\section*{Cauchy relations and their violation by pressure and a volume term}

\subsection*{1. Premises and conventions}

The crystal is unbounded and static, with no thermal or zero-point motion. Its energy per atom is
\begin{equation}
E=\frac12\sum_{\mathbf R\neq0}\phi(r)+U(V),\qquad r=|\mathbf R|,
\label{eq:energy}
\end{equation}
where $\mathbf R$ runs over the vectors from one atom to the others and $V$ is the volume per atom. Primes on $\phi$ and $U$ denote derivatives with respect to $r$ and $V$. Four premises are used.
\begin{enumerate}
\item The pair potential $\phi$ is central, twice differentiable, of finite range and independent of $V$.
\item The volume term $U$ is twice differentiable and depends on the deformation through $V$ alone.
\item Every atom lies at an inversion centre. Formulas are written for one atom per cell; with several, each lattice sum is averaged over the atoms of the cell.
\item The reference state is cubic, with $x,y,z$ along the cube edges. Its stress is therefore isotropic, $\sigma_{ij}=-P\delta_{ij}$. Stress is positive in tension and the pressure $P$ is positive in compression.
\end{enumerate}

A homogeneous deformation maps an inversion centre to an inversion centre. The force on an atom at such a centre equals its own negative and vanishes. The atoms thus stay in force balance when every $\mathbf R$ is transformed by the same matrix, and no internal displacement has to be added.

A small deformation is written $R_i\to R_i+u_{ij}R_j$, with repeated indices summed and strain $\varepsilon_{ij}=(u_{ij}+u_{ji})/2$. The Cauchy (true) stress is defined by $\delta E=V\sigma_{ij}u_{ij}$, with $V$ the current volume. A rotation leaves an isotropic stress unchanged, so the first-order change of stress about the reference state depends on $\varepsilon$:
\begin{equation}
\delta\sigma_{ij}=C_{ijkl}\,\varepsilon_{kl}.
\label{eq:defC}
\end{equation}
These are the stress--strain coefficients. In Voigt notation $C_{11}=C_{xxxx}$, $C_{12}=C_{xxyy}$ and $C_{44}=C_{xyxy}$, so that $\delta\sigma_{xy}=2C_{44}\varepsilon_{xy}$. The Cauchy pressure is defined here, without a factor $1/2$, as
\begin{equation}
\Delta=C_{12}-C_{44}.
\end{equation}
The cubic Cauchy relation is the statement $\Delta=0$.

\subsection*{2. Stress of a deformed lattice}

To first order in $u_{ij}$,
\begin{equation}
\delta r=\frac{R_iR_j}{r}\,u_{ij},\qquad \delta V=V u_{kk}.
\label{eq:var}
\end{equation}
Define the bond tension per unit length and note its derivative:
\begin{equation}
\tau(r)=\frac{\phi'(r)}{r},\qquad
\frac{d\tau}{dr}=\frac1r\left(\phi''-\frac{\phi'}{r}\right).
\label{eq:tau}
\end{equation}
Varying \eqref{eq:energy} with \eqref{eq:var} gives
\begin{equation}
\sigma_{ij}=\sigma^{\rm p}_{ij}+U'(V)\,\delta_{ij},\qquad
\sigma^{\rm p}_{ij}=\frac1{2V}\sum_{\mathbf R}\tau(r)\,R_iR_j .
\label{eq:stress}
\end{equation}
Cubic symmetry has not been used, so \eqref{eq:stress} holds in any homogeneously deformed state, with the current $\mathbf R$ and $V$. In the cubic state $\sigma^{\rm p}_{ij}=-P_{\rm p}\delta_{ij}$, and the trace gives
\begin{equation}
P_{\rm p}=-\frac1{6V}\sum_{\mathbf R}r\,\phi'(r),\qquad P=P_{\rm p}-U'.
\label{eq:P}
\end{equation}
The bonds carry the pressure $P_{\rm p}=P+U'$. At zero total pressure they are stressed whenever $U'\neq0$.

\subsection*{3. The model: one atom, twelve bonds}

Take a face-centred cubic (fcc) lattice with cube edge $a$, neighbour distance $d=a/\sqrt2$ and $V=a^3/4$. Let $\phi$ vanish beyond a cutoff between $d$ and $a$, and consider deformations under which no interatomic distance crosses the cutoff. The sums then contain twelve vectors,
\begin{equation}
\frac a2(\pm1,\pm1,0),\qquad \frac a2(\pm1,0,\pm1),\qquad \frac a2(0,\pm1,\pm1).
\label{eq:bonds}
\end{equation}
The pair potential enters the linear response through two numbers, both in N/m:
\begin{equation}
k=\phi''(d),\qquad t=\frac{\phi'(d)}{d}.
\end{equation}
A bond in tension has $t>0$. From \eqref{eq:tau} and \eqref{eq:P},
\begin{equation}
\delta\tau=(k-t)\frac{\delta r}{d},\qquad
P_{\rm p}=-\frac{12\,d^2t}{6V}=-\frac{4t}{a}.
\label{eq:Ppmodel}
\end{equation}
Two deformations determine the three coefficients.

\paragraph{Stretch.} Let $x\to(1+e)x$ with $y$ and $z$ fixed. The volume becomes $V_e=V(1+e)$. The four bonds in the $yz$ plane keep the length $d$. The other eight have the length
\begin{equation}
r_1=\frac a2\sqrt{(1+e)^2+1}=d\left(1+\frac e2+O(e^2)\right).
\end{equation}
All eight contribute to $\sigma_{xx}$, each with $R_x^2=a^2(1+e)^2/4$. Four stretched and four unstretched bonds contribute to $\sigma_{yy}$, each with $R_y^2=a^2/4$. At finite $e$, equation \eqref{eq:stress} gives
\begin{align}
\sigma_{xx}&=\frac4a\,(1+e)\,\tau(r_1)+U'(V_e),\\
\sigma_{yy}&=\frac2a\,\frac{\tau(r_1)+\tau(d)}{1+e}+U'(V_e).
\end{align}
By \eqref{eq:Ppmodel}, $\tau(r_1)=t+(k-t)e/2+O(e^2)$. The derivatives at $e=0$ are
\begin{align}
C_{11}&=\frac4a\left[t+\frac{k-t}2\right]+VU''=\frac{2(k+t)}a+VU'',
\label{eq:C11}\\
C_{12}&=\frac2a\left[\frac{k-t}2-2t\right]+VU''=\frac{k-5t}a+VU''.
\label{eq:C12}
\end{align}

\paragraph{Shear.} Let $x\to x+\gamma y$, so that $2\varepsilon_{xy}=\gamma$ and the volume is unchanged. The four bonds in the $xz$ plane have $R_y=0$ and do not contribute to $\sigma_{xy}$. The other eight become
\begin{equation}
\pm\frac a2(1+\gamma,1,0),\qquad \pm\frac a2(\gamma-1,1,0),\qquad
\pm\frac a2(\gamma,1,\pm1),
\end{equation}
with independent signs in the last set. Their lengths are, in this order, $r_+$, $r_-$ and $r_{\rm s}$:
\begin{equation}
r_\pm=\frac a2\sqrt{(1\pm\gamma)^2+1},\qquad r_{\rm s}=\frac a2\sqrt{2+\gamma^2}.
\end{equation}
The volume term has no off-diagonal stress, so at finite $\gamma$
\begin{equation}
\sigma_{xy}=\frac1a\Big[(1+\gamma)\,\tau(r_+)-(1-\gamma)\,\tau(r_-)+2\gamma\,\tau(r_{\rm s})\Big].
\end{equation}
To first order $\tau(r_\pm)=t\pm(k-t)\gamma/2$ and $\tau(r_{\rm s})=t$. Hence
\begin{equation}
C_{44}=\frac{(k-t)+2t+2t}{a}=\frac{k+3t}{a}.
\label{eq:C44}
\end{equation}

\paragraph{Difference.} The stiffness $k$ cancels between \eqref{eq:C12} and \eqref{eq:C44}:
\begin{equation}
\Delta=-\frac{8t}{a}+VU''=2P_{\rm p}+VU''.
\label{eq:Dmodel}
\end{equation}
The model breaks the Cauchy relation through two quantities, the tension of its bonds and the curvature of its volume term. The bulk modulus $K$ and the second shear combination are
\begin{equation}
K=\frac{C_{11}+2C_{12}}3=\frac{4(k-2t)}{3a}+VU'',\qquad
C_{11}-C_{12}=\frac{k+7t}{a}.
\label{eq:K}
\end{equation}
Neither $C_{44}$ nor $C_{11}-C_{12}$ contains $U''$. At given $a$, $k$ and $P$, the volume term reaches them through $t=-a(P+U')/4$.

\subsection*{4. The general statement}

Return to any lattice and any range allowed by the four premises. In the pair stress \eqref{eq:stress} a small deformation changes three things: the tension $\tau$, the factor $1/V$ and the product $R_iR_j$. With \eqref{eq:var} and \eqref{eq:tau} these give, in the same order,
\begin{equation}
\delta\sigma^{\rm p}_{ij}=C^{\rm B}_{ijkl}\,u_{kl}-\sigma^{\rm p}_{ij}\,u_{kk}
+\left(u_{ik}\sigma^{\rm p}_{kj}+u_{jk}\sigma^{\rm p}_{ik}\right),
\label{eq:dsig}
\end{equation}
where the Born term is
\begin{equation}
C^{\rm B}_{ijkl}=\frac1{2V}\sum_{\mathbf R}\left(\phi''-\frac{\phi'}{r}\right)\frac{R_iR_jR_kR_l}{r^2}.
\label{eq:Born}
\end{equation}
Each summand is a scalar times four components of one vector. The Born term is therefore symmetric under every permutation of its indices. In particular $C^{\rm B}_{xxyy}=C^{\rm B}_{xyxy}$, that is, $C^{\rm B}_{12}=C^{\rm B}_{44}$.

With $\sigma^{\rm p}_{ij}=-P_{\rm p}\delta_{ij}$, the remaining terms of \eqref{eq:dsig} become $P_{\rm p}(\delta_{ij}\varepsilon_{kk}-2\varepsilon_{ij})$. The volume term adds $VU''\delta_{ij}\varepsilon_{kk}$ to the change of stress. Comparison with \eqref{eq:defC} gives
\begin{align}
C_{ijkl}&=C^{\rm B}_{ijkl}+P_{\rm p}D_{ijkl}+VU''\delta_{ij}\delta_{kl},
\label{eq:Cgen}\\
D_{ijkl}&=\delta_{ij}\delta_{kl}-\delta_{ik}\delta_{jl}-\delta_{il}\delta_{jk}.
\end{align}
The Voigt components of $D$ are $D_{11}=-1$, $D_{12}=1$ and $D_{44}=-1$. The Born term drops out of $C_{12}-C_{44}$, which leaves $2P_{\rm p}+VU''$. Inserting $P_{\rm p}=P+U'$ yields the result:
\begin{equation}
\boxed{\,C_{12}-C_{44}=2P+2U'+VU''\,}
\label{eq:main}
\end{equation}
Three special cases follow.
\begin{itemize}
\item Pair forces at zero pressure: $C_{12}=C_{44}$, the Cauchy relation.
\item Pair forces under pressure: $C_{12}-C_{44}=2P$.
\item Pair forces and a volume term at zero total pressure: $C_{12}-C_{44}=2U'+VU''$.
\end{itemize}
Within the premises, no choice of the shape or range of $\phi$ produces $\Delta\neq0$ when $U=0$ and $P=0$.

\paragraph{Comparison with the model.} For the vectors \eqref{eq:bonds}, eight have $R_x^4=d^4/4$ and four have $R_x^2R_y^2=d^4/4$. Since $V=ad^2/2$, equation \eqref{eq:Born} gives
\begin{equation}
C^{\rm B}_{11}=\frac{2(k-t)}a,\qquad C^{\rm B}_{12}=C^{\rm B}_{44}=\frac{k-t}a.
\end{equation}
With $P_{\rm p}=-4t/a$ the three terms of \eqref{eq:Cgen} are as follows.
\begin{center}
\begin{tabular}{lcccc}
\hline
 & Born & bond pressure & curvature of $U$ & sum\\
\hline
$C_{11}$ & $2(k-t)/a$ & $4t/a$ & $VU''$ & $2(k+t)/a+VU''$\\
$C_{12}$ & $(k-t)/a$ & $-4t/a$ & $VU''$ & $(k-5t)/a+VU''$\\
$C_{44}$ & $(k-t)/a$ & $4t/a$ & $0$ & $(k+3t)/a$\\
\hline
\end{tabular}
\end{center}
The sums reproduce \eqref{eq:C11}, \eqref{eq:C12} and \eqref{eq:C44}, so the twelve bonds display every term of the general formula. The further relation $C^{\rm B}_{11}=2C^{\rm B}_{12}$ belongs to the single shell. The second fcc shell lies along the cube axes; it contributes to $C^{\rm B}_{11}$ and adds nothing to $C^{\rm B}_{12}$.

\subsection*{5. Energy derivatives and the term $2P$}

A second set of coefficients is defined by the Lagrangian strain $\eta$, under which a squared length changes from $r^2$ to $r^2+2\eta_{ij}R_iR_j$:
\begin{equation}
C^{\eta}_{ijkl}=\frac1V\,\frac{\partial^2E}{\partial\eta_{ij}\,\partial\eta_{kl}}\bigg|_{\eta=0}.
\end{equation}
Here $\mathbf R$ and $V$ are the reference values. Each derivative of a pair term acts as $R_iR_j\,r^{-1}d/dr$, so two derivatives give the Born term \eqref{eq:Born}. The deformed volume is
\begin{equation}
V\sqrt{\det(1+2\eta)}=V\left[1+\operatorname{tr}\eta+\tfrac12(\operatorname{tr}\eta)^2-\operatorname{tr}\eta^2+O(\eta^3)\right],
\end{equation}
and the quadratic part of the bracket is $\frac12D_{ijkl}\eta_{ij}\eta_{kl}$. Therefore
\begin{equation}
C^{\eta}_{ijkl}=C^{\rm B}_{ijkl}+U'D_{ijkl}+VU''\delta_{ij}\delta_{kl}.
\end{equation}
Subtracting this from \eqref{eq:Cgen} gives
\begin{equation}
C_{ijkl}=C^{\eta}_{ijkl}+PD_{ijkl},\qquad
C^{\eta}_{12}-C^{\eta}_{44}=2U'+VU''.
\end{equation}
The two sets coincide at $P=0$. For pair forces the energy derivatives obey the Cauchy relation at any pressure, while the stress--strain coefficients differ by $2P$. The contribution of the volume term appears in both sets and equals $\Delta-2P$.

\subsection*{6. Sign of the Cauchy pressure}

Regard $U$ as a function of the number density $n=1/V$. From $d/dV=-n^2\,d/dn$,
\begin{equation}
U'=-n^2\frac{dU}{dn},\qquad
VU''=2n^2\frac{dU}{dn}+n^3\frac{d^2U}{dn^2}.
\end{equation}
The first derivatives cancel in \eqref{eq:main}:
\begin{equation}
\Delta=2P+n^3\,\frac{d^2U}{dn^2}.
\label{eq:density}
\end{equation}
At zero pressure, $\Delta$ is negative when $U$ has negative curvature as a function of density, and positive when that curvature is positive. A term linear in $n$ stresses the bonds but leaves $\Delta=2P$.

To complete the model, take harmonic bonds near the neighbour distance and a power law for the volume term:
\begin{equation}
\phi(r)=\frac k2(r-\ell)^2+\text{const},\qquad
U(V)=U_0\left(\frac V{V_0}\right)^{s}.
\label{eq:forms}
\end{equation}
Here $V_0=a_0^3/4$ is the reference volume and $d_0=a_0/\sqrt2$. Put $w=U_0/V_0$ and $\mu=k/a_0$. At $V_0$ one has $U'=sw$ and $VU''=s(s-1)w$. A prescribed pressure $P$ at this volume fixes the tension and the rest length $\ell$:
\begin{equation}
t=-\frac{a_0}4\,(P+sw),\qquad \ell=d_0\left(1-\frac tk\right).
\label{eq:rest}
\end{equation}
We require $k>0$ and $t<k$, so that $\ell>0$. At $P=0$, equations \eqref{eq:C11}, \eqref{eq:C12} and \eqref{eq:C44} become
\begin{equation}
C_{11}=2\mu+s\left(s-\tfrac32\right)w,\quad
C_{12}=\mu+s\left(s+\tfrac14\right)w,\quad
C_{44}=\mu-\tfrac34sw,
\end{equation}
and
\begin{equation}
\Delta=s(s+1)\,w.
\label{eq:power}
\end{equation}
This agrees with \eqref{eq:density} for $U\propto n^{-s}$. The Cauchy pressure is negative for $U_0>0$ with $-1<s<0$, and for $U_0<0$ with $s<-1$ or $s>0$.

Born's conditions for stability against small homogeneous strains at constant hydrostatic pressure, written in stress--strain coefficients, are $K>0$, $C_{11}-C_{12}>0$ and $C_{44}>0$. Since
\begin{equation}
K=\Delta+C_{44}+\tfrac13(C_{11}-C_{12}),
\end{equation}
they admit negative values of $\Delta$ above $-C_{44}-(C_{11}-C_{12})/3$. For $s=-2/3$ and $P=0$,
\begin{equation}
\Delta=-\frac{2w}9,\quad C_{44}=\mu+\frac w2,\quad
C_{11}-C_{12}=\mu+\frac{7w}6,\quad K=\frac{4\mu+2w}3 .
\end{equation}
In the whole range $0<w<6\mu$, whose upper end is set by $\ell>0$, this model meets the three conditions and has a negative Cauchy pressure.

\subsection*{7. Numbers for a model fcc metal}

The assumed parameters are $a_0=0.38$ nm, $k=80$ N/m and, where a volume term is present, $|U_0|=10$ eV with the assumed signs and exponents in the table. All results are those of the model. The derived scales are $d_0=0.2687$ nm, $V_0=13.72$ \AA$^3$, $\mu=210.5$ GPa and $|w|=116.8$ GPa.

Five parameter sets share $a_0$ and $k$; each has its own rest length from \eqref{eq:rest}. The second set is under a pressure of $10$ GPa and the others are at $P=0$. Pressures and moduli are in GPa.
\begin{center}
\begin{tabular}{lrrrrr}
\hline
Set & 1 & 2 & 3 & 4 & 5\\
\hline
$U_0$ (eV) & $0$ & $0$ & $10$ & $-10$ & $10$\\
$s$ & -- & -- & $-2/3$ & $-1/3$ & $-1$\\
$P$ & $0$ & $10$ & $0$ & $0$ & $0$\\
$P_{\rm p}$ & $0$ & $10.00$ & $-77.86$ & $38.93$ & $-116.79$\\
$VU''$ & $0$ & $0$ & $129.77$ & $-51.91$ & $233.59$\\
$t$ (N/m) & $0$ & $-0.95$ & $7.40$ & $-3.70$ & $11.10$\\
$\ell$ (nm) & $0.2687$ & $0.2719$ & $0.2439$ & $0.2811$ & $0.2314$\\
\hline
$C_{11}$ & $421.05$ & $416.05$ & $589.75$ & $349.68$ & $713.04$\\
$C_{12}$ & $210.53$ & $223.03$ & $242.97$ & $207.28$ & $298.12$\\
$C_{44}$ & $210.53$ & $203.03$ & $268.92$ & $181.33$ & $298.12$\\
\hline
$C_{12}-C_{44}$ & $0$ & $20.00$ & $-25.95$ & $25.95$ & $0$\\
$2P+2U'+VU''$ & $0$ & $20.00$ & $-25.95$ & $25.95$ & $0$\\
\hline
\end{tabular}
\end{center}
The coefficients come from the bond count of Section 3, and the last row from the general statement \eqref{eq:main}. All five sets have $C_{11}>C_{12}>0$ and $C_{44}>0$, and so meet the stability conditions.

Set 1 has relaxed bonds and obeys the Cauchy relation. In set 2 the compressed bonds raise $C_{12}$ and lower $C_{44}$, opening a gap of $2P$.

In set 3 the volume term pushes outward and holds the bonds in tension. The tension contributes $2P_{\rm p}=-156$ GPa to $\Delta$ and the curvature contributes $130$ GPa. The Cauchy pressure is negative although $U''>0$.

In set 4 the volume term pulls inward, the bonds are compressed and $\Delta$ is positive although $U''<0$. In set 5 the two contributions cancel. Thus $C_{12}=C_{44}$ at zero pressure does not imply that the energy is a sum of pair terms.

\paragraph{Compressing set 3.} Keep $k$, $\ell$, $U_0$ and $V_0$ fixed and put $a=\lambda a_0$. Let $t_0=a_0w/6$ be the tension at $\lambda=1$. From \eqref{eq:forms},
\begin{equation}
t(\lambda)=k-\frac{k-t_0}{\lambda},\qquad \frac UV=w\lambda^{-5}.
\end{equation}
Equations \eqref{eq:P}, \eqref{eq:Ppmodel} and \eqref{eq:Dmodel} give
\begin{align}
P&=-\frac{4t(\lambda)}{\lambda a_0}+\frac23\,w\lambda^{-5},\\
\Delta&=-\frac{8t(\lambda)}{\lambda a_0}+\frac{10}9\,w\lambda^{-5}=2P-\frac29\,w\lambda^{-5}.
\end{align}
The Cauchy pressure vanishes where
\begin{equation}
\lambda^3\left[k\lambda-(k-t_0)\right]=\frac56\,t_0 .
\end{equation}
The left side is negative for $0<\lambda<1-t_0/k$, increases from zero beyond that point and reaches $t_0$ at $\lambda=1$. There is thus one positive root, and it lies below 1. Its value is $\lambda_*=0.9875$, at the pressure
\begin{equation}
P_*=\frac{w}{9\lambda_*^{5}}=13.8\ \text{GPa}.
\end{equation}
At $P_*$ the coefficients $C_{12}$ and $C_{44}$ are equal, while $\Delta-2P=-27.6$ GPa still shows the volume term. Under pressure, the quantity that must vanish for pair forces is $\Delta-2P$.

The Cauchy pressure of set 3 rises through zero at $P_*$, yet it stays below the line $\Delta=2P$ of pair forces at every pressure. The figure shows both against $P$, with $k$, $\ell$, $U_0$ and $V_0$ held fixed, together with their difference $\Delta-2P=-\frac29w\lambda^{-5}$. This contribution of the volume term starts at $-25.95$ GPa at $P=0$ and grows slowly in magnitude as the crystal is compressed.

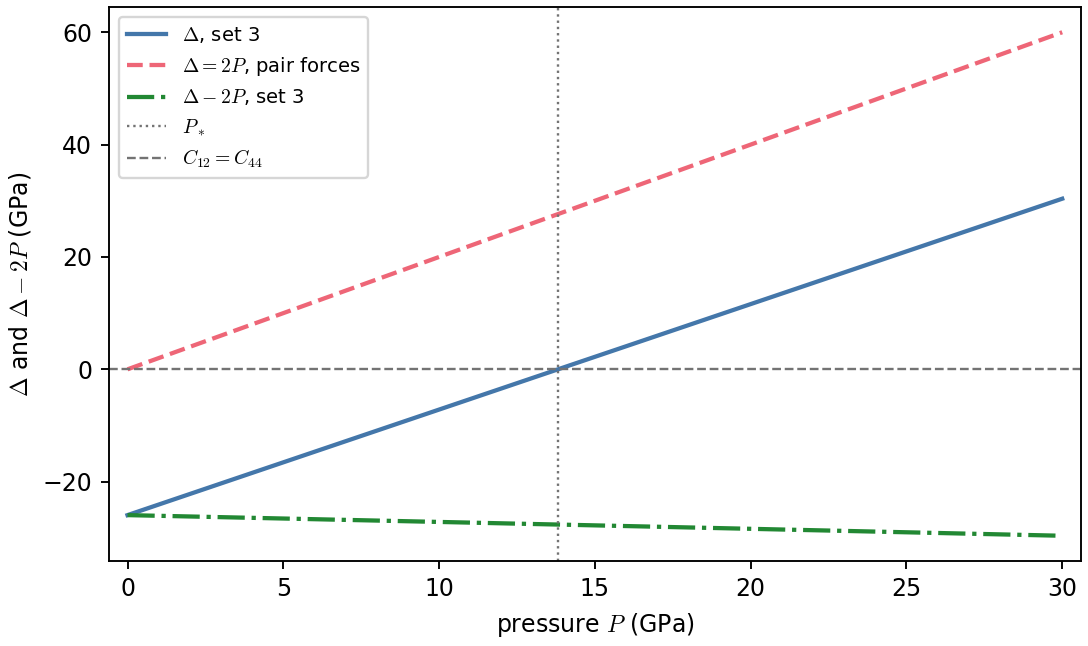

\subsection*{8. From the coefficients back to the model}

At given $a$, equations \eqref{eq:C11}, \eqref{eq:C12} and \eqref{eq:C44} are linear in $k$, $t$ and $VU''$. The two shear combinations, \eqref{eq:C44} and the second of \eqref{eq:K}, fix $k$ and $t$. Then \eqref{eq:C12} fixes $VU''$ and the pressure fixes $U'$:
\begin{align}
k&=\frac a4\left[7C_{44}-3(C_{11}-C_{12})\right],&
t&=\frac a4\,(C_{11}-C_{12}-C_{44}),\\
VU''&=2C_{11}-C_{12}-3C_{44},&
U'&=-P-\frac{4t}a .
\end{align}
Any three cubic coefficients correspond to one set of these parameters. Reproducing them therefore determines the model's local parameters and does not test the form \eqref{eq:energy}.

As an exercise take the made-up readings $C_{11}=600$ GPa, $C_{12}=250$ GPa and $C_{44}=270$ GPa at $P=0$ and $a=a_0$. Their Cauchy pressure is $-20$ GPa. Pair forces without a volume term would need $P=-10$ GPa, contrary to the stated condition. The inversion gives $k=79.8$ N/m, $t=7.60$ N/m, $U'=-80$ GPa and $VU''=140$ GPa, so that $2U'+VU''=-20$ GPa.

The power law with these two derivatives has $s=1+VU''/U'=-0.75$ and $U_0=V_0U'/s=9.13$ eV. It has $U_0>0$ and $-1<s<0$, as \eqref{eq:power} requires of a positive volume energy that produces a negative Cauchy pressure.